## How roughness sets the depth of X-ray fringes

The Parratt recursion builds a film's reflectivity $R$ from the waves reflected at its interfaces. For one film,

$$R=\left|\frac{r_1+r_2}{1+r_1r_2}\right|^2,$$

where $r_1$ belongs to the surface and $r_2$ to the film/substrate interface, including the phase gained in crossing the film twice. Roughness shrinks each amplitude, and does so more strongly at larger angles. The figure applies this to a model 7.9 nm film, similar to silicon nitride on silicon, under copper K-alpha radiation. Multiplying by $q^4$, with $q=4\pi\sin\theta/\lambda$, removes the steep fall that even smooth interfaces give.

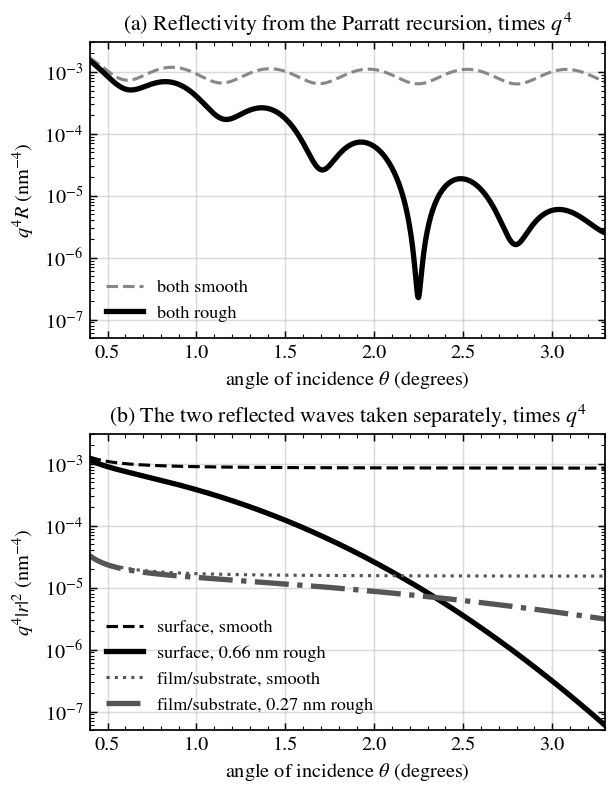

Start with the smooth interfaces. Near 2.5° in (b), their intensities differ by a factor of about 55, so the amplitudes differ by $\sqrt{55}\approx7.4$. Maxima should then exceed minima by $(8.4/6.4)^2\approx1.7$, the gentle swing of the dashed curve in (a).

Now find where the two thick curves in (b) cross, and look for the nearest minimum in (a). Nearly equal waves cancel almost completely there. Past the crossing the buried interface reflects more strongly, and the next minimum is shallower.

Thickness thus sets where the waves oppose each other; the two roughnesses set how well they cancel. A rougher surface alone would move the crossing to the left.

Run time: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
